\section{Level widths of cycled cells inferred from their read levels}

\subsection{The problem}

A memory array stores two bits per cell in four threshold-voltage levels, numbered $i=0,1,2,3$ from the erased level upwards. Level $i$ is Gaussian with mean $\mu_i$ and standard deviation $\sigma_i>0$. Cycling has doubled the widths of the three programmed levels, while the erased width $\sigma_0$ is taken as unchanged. After cycling, the inner means and the three read levels were placed anew so that the worst margin, counted in standard deviations, is as large as possible. The outer means were held fixed.

The following data describe this model array and were made for the exercise. Voltages are counted from the erased mean, so $\mu_0=0$.
\begin{itemize}
\item The outer means lie $W=\mu_3-\mu_0=4.00$ V apart, a set value without error.
\item The read levels, recorded to the nearest $10$ mV, are $r_0=0.94$ V, $r_1=2.19$ V and $r_2=3.31$ V. Here $r_i$ separates levels $i$ and $i+1$.
\item Of $N=1000000$ cells, a quarter of them in each level, $K=1310$ are read as a wrong level. The reading was done at the unrounded read levels; rounding affects the record alone.
\end{itemize}
Sought are the four widths after cycling, their uncertainties, and the margin that the same array had before cycling when its levels were placed by the same rule.

\subsection{The placement rule}

Each read level has a margin towards the level below it and one towards the level above it:
\begin{equation}
m_i^-=\frac{r_i-\mu_i}{\sigma_i},\qquad
m_i^+=\frac{\mu_{i+1}-r_i}{\sigma_{i+1}},\qquad i=0,1,2.
\label{eq:margins}
\end{equation}
Multiplying each margin by its width and adding all six products makes every inner mean and every read level cancel:
\begin{equation}
\sum_{i=0}^{2}\left(\sigma_i m_i^-+\sigma_{i+1}m_i^+\right)=\mu_3-\mu_0=W .
\label{eq:budget}
\end{equation}
Let $m$ be the smallest of the six margins. Replacing every margin in \eqref{eq:budget} by $m$ cannot increase the left side, because the widths are positive. Hence $mS\le W$, with
\begin{equation}
S=\sum_{i=0}^{2}(\sigma_i+\sigma_{i+1})=\sigma_0+2\sigma_1+2\sigma_2+\sigma_3 .
\label{eq:S}
\end{equation}
Equality requires all six margins to be equal. The largest attainable worst margin is therefore
\begin{equation}
z=\frac{W}{S},
\label{eq:z}
\end{equation}
and one placement reaches it:
\begin{equation}
r_i=\mu_i+z\sigma_i,\qquad \mu_{i+1}-\mu_i=z(\sigma_i+\sigma_{i+1}).
\label{eq:placement}
\end{equation}
The spacings in \eqref{eq:placement} add up to $zS=W$, so the placement respects the fixed outer means.

\subsection{What the read levels determine}

By \eqref{eq:placement}, an inner level extends a distance $z\sigma_i$ to either side of its mean before a read level is met. Its two read levels are thus $2z\sigma_i$ apart, with the mean halfway between them. An outer level has a read level on one side. With $a_i=z\sigma_i$ this gives
\begin{equation}
a_0=r_0,\qquad a_1=\frac{r_1-r_0}{2},\qquad a_2=\frac{r_2-r_1}{2},\qquad a_3=W-r_2 .
\label{eq:a}
\end{equation}
The data yield $a_0=0.940$ V, $a_1=0.625$ V, $a_2=0.560$ V and $a_3=0.690$ V. The inner means follow as $\mu_1=(r_0+r_1)/2=1.565$ V and $\mu_2=(r_1+r_2)/2=2.750$ V.

The read levels fix the ratios of the widths but not their scale. If all $\sigma_i$ are multiplied by a common factor $\lambda>0$, then \eqref{eq:z} divides $z$ by $\lambda$, and every product $z\sigma_i$ stays the same. The scale has to come from the misread count.

\subsection{What the count determines}

For a Gaussian level, the fraction of cells beyond a read level at margin $z$ is
\begin{equation}
Q(z)=\frac12\,\mathrm{erfc}\!\left(\frac{z}{\sqrt2}\right).
\label{eq:Q}
\end{equation}
Each outer level has one such tail and each inner level has two, six in all. With $N/4$ cells per level, the expected count is
\begin{equation}
\langle K\rangle=\frac N4\,6\,Q(z)=\frac{3N}{2}\,Q(z).
\label{eq:K}
\end{equation}
Setting the expected count equal to the observed one gives $Q(z)=\frac{2}{3}\,\frac{K}{N}=0.000873$. Since $Q$ decreases strictly with $z$, this equation has a single root, $z=3.130$. The widths are then
\begin{equation}
\sigma_i=\frac{a_i}{z}.
\label{eq:sigma}
\end{equation}
Their values are listed in the table below, together with the uncertainties derived next.

\subsection{How the errors carry through}

\paragraph{Read levels.} The rounding errors $\delta r_i$ are taken as independent and uniform over one recording step $s=10$ mV, centred on zero. Their common standard deviation is
\begin{equation}
u_r=\left(\frac1s\int_{-s/2}^{s/2}x^2\,dx\right)^{1/2}=\frac{s}{2\sqrt{3}},
\label{eq:ur}
\end{equation}
which is $2.89$ mV.

\paragraph{Count.} The cells are taken as independent. The misread probability is $Q$ in an outer level and $2Q$ in an inner one, so the binomial variances add up to
\begin{equation}
u_K^2=\frac N4\left[2Q(1-Q)+2\cdot2Q(1-2Q)\right]=\frac{3N}{2}\,Q\left(1-\frac53Q\right).
\label{eq:uK}
\end{equation}
With $Q$ estimated by $\frac{2}{3}\,\frac{K}{N}$, this becomes $u_K^2=K(1-5Q/3)$, and $u_K=36.2$ cells. The derivative of \eqref{eq:Q} is
\begin{equation}
\frac{dQ}{dz}=-\varphi(z),\qquad \varphi(z)=\frac{e^{-z^2/2}}{\sqrt{2\pi}} .
\label{eq:dQ}
\end{equation}
To first order, an error $\delta K$ therefore shifts the inferred margin by $\delta z=-2\,\delta K/(3N\varphi)$, and
\begin{equation}
u_z=\frac{2u_K}{3N\varphi(z)} .
\label{eq:uz}
\end{equation}
The result is $u_z=0.0081$. As a check on the linear step, \eqref{eq:K} can be solved again with $K+u_K$ and $K-u_K$ in place of $K$. Half the difference of the two roots is $0.0081$.

\paragraph{Widths.} Differentiating \eqref{eq:sigma} with the help of \eqref{eq:a} gives
\begin{align}
\delta\sigma_0&=\frac{\delta r_0}{z}-\sigma_0\frac{\delta z}{z}, &
\delta\sigma_1&=\frac{\delta r_1-\delta r_0}{2z}-\sigma_1\frac{\delta z}{z},\nonumber\\
\delta\sigma_2&=\frac{\delta r_2-\delta r_1}{2z}-\sigma_2\frac{\delta z}{z}, &
\delta\sigma_3&=-\frac{\delta r_2}{z}-\sigma_3\frac{\delta z}{z}.
\label{eq:dsigma}
\end{align}
The count was taken at the unrounded read levels, so $\delta z$ is independent of the rounding errors. Averaging the products of these expressions yields the covariance matrix
\begin{equation}
\mathrm{cov}(\sigma_i,\sigma_j)=\frac{u_r^2}{4z^2}M_{ij}+\frac{u_z^2}{z^2}\,\sigma_i\sigma_j,\qquad
M=\begin{pmatrix}4&-2&0&0\\-2&2&-1&0\\0&-1&2&-2\\0&0&-2&4\end{pmatrix}.
\label{eq:cov}
\end{equation}
Its diagonal gives the uncertainty $u(\sigma_i)$ of each width:
\begin{equation}
u^2(\sigma_i)=\frac{g_iu_r^2+\sigma_i^2u_z^2}{z^2},\qquad g_0=g_3=1,\quad g_1=g_2=\frac12 .
\label{eq:usigma}
\end{equation}
An inner width has the smaller rounding term because it comes from half the difference of two read levels.

\begin{center}
\begin{tabular}{ccccc}
\hline
Level & $\sigma_i$ after cycling & $u(\sigma_i)$ & width before cycling & its uncertainty\\
 & (mV) & (mV) & (mV) & (mV)\\
\hline
0 & 300.3 & 1.2 & 300.3 & 1.2\\
1 & 199.7 & 0.8 & 99.8 & 0.4\\
2 & 178.9 & 0.8 & 89.5 & 0.4\\
3 & 220.4 & 1.1 & 110.2 & 0.5\\
\hline
\end{tabular}
\end{center}
The last two columns use the premise of the problem: programmed widths and their uncertainties are halved, and the erased width is kept.

For each of the four widths, the rounding term in \eqref{eq:usigma} is larger than the counting term. Counting more cells at the same $z$ lowers $u_z$ in proportion to $N^{-1/2}$, but it leaves the rounding term as it is. For the erased width that term alone amounts to $u_r/z=0.92$ mV. A lower value requires a finer recording step.

\paragraph{The sum of widths.} The errors of different widths are correlated, and the sum $S$ shows the effect. With the weights $c=(1,2,2,1)$ of \eqref{eq:S}, the matrix in \eqref{eq:cov} satisfies $Mc=0$. The rounding errors thus drop out of $S$, as they must, since $S=W/z$ contains no read level. What remains is
\begin{equation}
u(S)=\frac{W}{z^2}\,u_z .
\label{eq:uS}
\end{equation}
The data give $S=1.278$ V with $u(S)=3.3$ mV. Adding the squared uncertainties of the table with weights $c_i^2$, as if the widths were independent, would give $2.8$ mV, which is too small.

\subsection{The margin before cycling}

Before cycling the programmed widths were half as large, so the sum of widths was
\begin{equation}
S_{\mathrm f}=\sigma_0+\frac{2\sigma_1+2\sigma_2+\sigma_3}{2}=\frac{S+\sigma_0}{2}.
\label{eq:Sf}
\end{equation}
Placement by the same rule and with the same $W$ gave the margin $z_{\mathrm f}=W/S_{\mathrm f}$. Inserting $S=W/z$ and $\sigma_0=r_0/z$ leads to
\begin{equation}
z_{\mathrm f}=\frac{2z}{1+r_0/W}.
\label{eq:zf}
\end{equation}
Of the three read levels, the lowest suffices for this step. The errors of $z$ and $r_0$ are independent, so to first order
\begin{equation}
\left(\frac{u(z_{\mathrm f})}{z_{\mathrm f}}\right)^2=\left(\frac{u_z}{z}\right)^2+\left(\frac{u_r}{W+r_0}\right)^2 .
\label{eq:uzf}
\end{equation}
The result is $z_{\mathrm f}=5.069$ with an uncertainty of $0.013$. By \eqref{eq:K}, the expected count before cycling was below one cell in the whole array.

Equation \eqref{eq:zf} also gives the benefit of placing the levels anew. Had the earlier means and read levels been kept, the erased level would have retained its margin $z_{\mathrm f}$, while every programmed margin would have fallen to $z_{\mathrm f}/2$. The new placement raises the worst margin from that value to
\begin{equation}
z=\frac{z_{\mathrm f}}{2}\left(1+\frac{r_0}{W}\right),
\label{eq:gain}
\end{equation}
a gain by the factor $1.235$. It does so by taking room from the erased level. The lowest read level moves down from $z_{\mathrm f}\sigma_0$ to $z\sigma_0$, a shift of
\begin{equation}
(z_{\mathrm f}-z)\sigma_0=r_0\,\frac{W-r_0}{W+r_0},
\label{eq:shift}
\end{equation}
or $0.582$ V.

With the earlier placement kept, one tail would lie at margin $z_{\mathrm f}$ and five at $z_{\mathrm f}/2$. The expected count would be
\begin{equation}
\langle K\rangle_{\mathrm{kept}}=\frac N4\left[Q(z_{\mathrm f})+5\,Q\!\left(\frac{z_{\mathrm f}}{2}\right)\right],
\label{eq:kept}
\end{equation}
which is $5.4$ times the count $K$ observed with the new placement.

The factor $k$ by which cycling multiplies the three programmed widths is varied in the plot of the worst margin, with $W=4.00$ V, $\sigma_0=300.3$ mV and the programmed widths before cycling held at their values in the table. Both curves start from $z_{\mathrm f}$ at $k=1$ and fall as the levels widen, but placing the levels anew keeps the margin higher. At the doubling considered here, marked by the vertical line, it is $3.13$ instead of $2.53$.

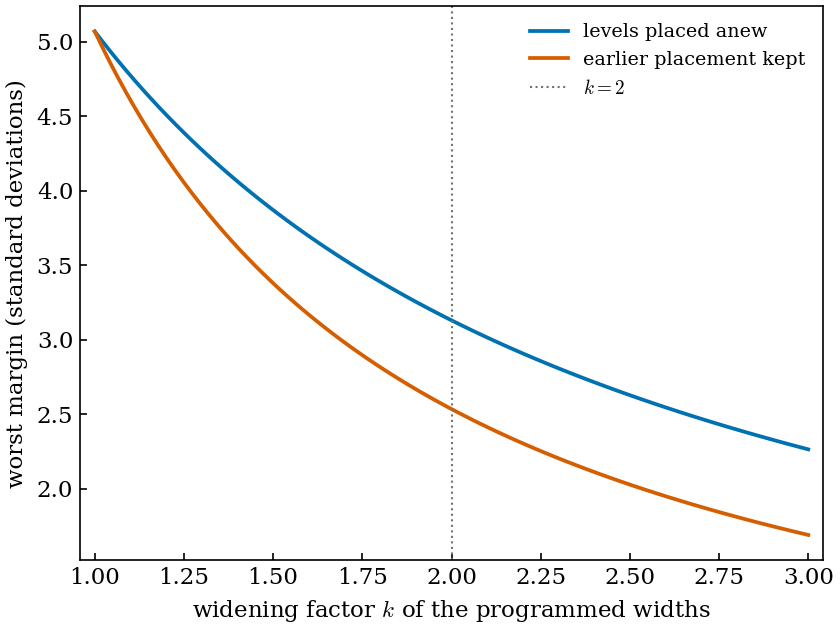

